# How argon holds silicon on hot SiC

A 4H-SiC wafer is graphitized at 1650 °C in argon at 900 mbar. Silicon atoms leave and carbon stays. How does the silicon loss flux respond if the pressure, the diffusion layer or the temperature is changed, one at a time?

## Build the tool

Premises of the model:

- Silicon leaves as single atoms, and every atom that returns sticks (unit evaporation coefficient).
- The surface keeps a fixed equilibrium vapour density $n_{eq}$ at given temperature.
- Silicon is dilute and crosses a stagnant, isothermal argon layer of thickness $d$ by diffusion. Its density is $n_s$ at the surface and zero at the outer edge.
- The flux returning to the surface is that of a Maxwellian gas at rest, $vn_s/4$, with $v=\sqrt{8k_BT/(\pi m)}$.

By detailed balance the surface emits $J_{vac}=vn_{eq}/4$, which is the loss without gas. In steady state the net surface flux equals the diffusion flux:

$$J=\frac v4(n_{eq}-n_s)=\frac{D\,n_s}{d}.$$

**Pause.** Eliminate $n_s$ before reading on.

The second equality gives $n_s=Jd/D$. Inserting it in the first gives

$$J=\frac{J_{vac}}{1+B},\qquad B=\frac{vd}{4D}.$$

Take a silicon mass of 28.086 amu, an assumed $D$ = 5 cm²/s at the starting conditions and an assumed $d$ = 1 cm. Then $v$ = 1200 m/s, $B$ = 6020 and $J/J_{vac}$ = 1.66 × 10⁻⁴. Since $B\gg1$, $J\approx J_{vac}/B=Dn_{eq}/d$: diffusion through the gas sets the loss.

## Change 1: halve the pressure

**Predict:** does $J$ rise or fall, and by what factor?

*Reasoning.* At fixed temperature $D\propto1/p$ in a dilute gas, so $D$ doubles and $B$ halves. The surface emits as before, but fewer atoms return. With $d$ fixed, $J$ should nearly double.

*Calculation.*

$$\frac{J'}{J}=\frac{1+B}{1+B/2}$$

This equals 1.9997. It stays below 2 because the 1 in the denominator does not halve. For $B\gg1$ the law is $J\propto1/p$.

The full result for $J/J_{vac}$ is compared with the diffusion limit $1/B$ as the argon pressure varies, at 1650 °C and $d$ = 1 cm, with $D\propto1/p$ scaled from 5 cm²/s at 900 mbar. At high pressure the two curves coincide and fall as $1/p$. Around $B=1$, which this model places at 0.15 mbar, they separate, and towards lower pressure the full result levels off at the loss without gas.

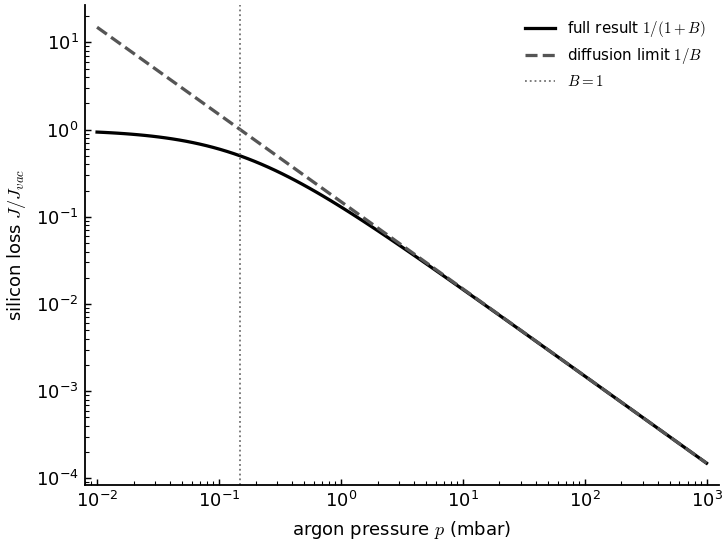

## Change 2: double the layer thickness

**Predict:** will this undo Change 1 if both are applied?

*Reasoning.* Doubling $d$ doubles $B$, so the flux should nearly halve. Halving $p$ and doubling $d$ together leave $d/D$, and hence $J$, unchanged.

*Calculation.* For the thickness change alone,

$$\frac{J'}{J}=\frac{1+B}{1+2B},$$

which is 0.50004.

## Change 3: raise the temperature by 50 K

Keep $p$ and $d$ fixed. Assume hard-sphere diffusion, $D\propto T^{3/2}/p$, and an equilibrium silicon pressure $p_{eq}\propto e^{-E/k_BT}$ with an assumed $E$ = 5 eV.

**Predict:** which changes more, the gas suppression or the emission?

*Reasoning.* Since $v\propto T^{1/2}$, $B\propto1/T$: the suppression weakens gently. The emission carries the exponential, so it should dominate. Both effects raise $J$.

*Calculation.* With $n_{eq}=p_{eq}/(k_BT)$, $J_{vac}\propto T^{-1/2}e^{-E/k_BT}$. For $B\gg1$,

$$\frac{J'}{J}\approx\sqrt{\frac{T'}{T}}\,\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T'}\right)\right].$$

$J_{vac}$ grows by a factor of 2.12, while $J/J_{vac}$ grows by 1.03. Their product, the change in $J$, is 2.18.

**Last check.** What pressure would restore the original flux at the higher temperature? Since $J\propto1/p$ for $B\gg1$, multiply the pressure by the same factor: about 1960 mbar in this model.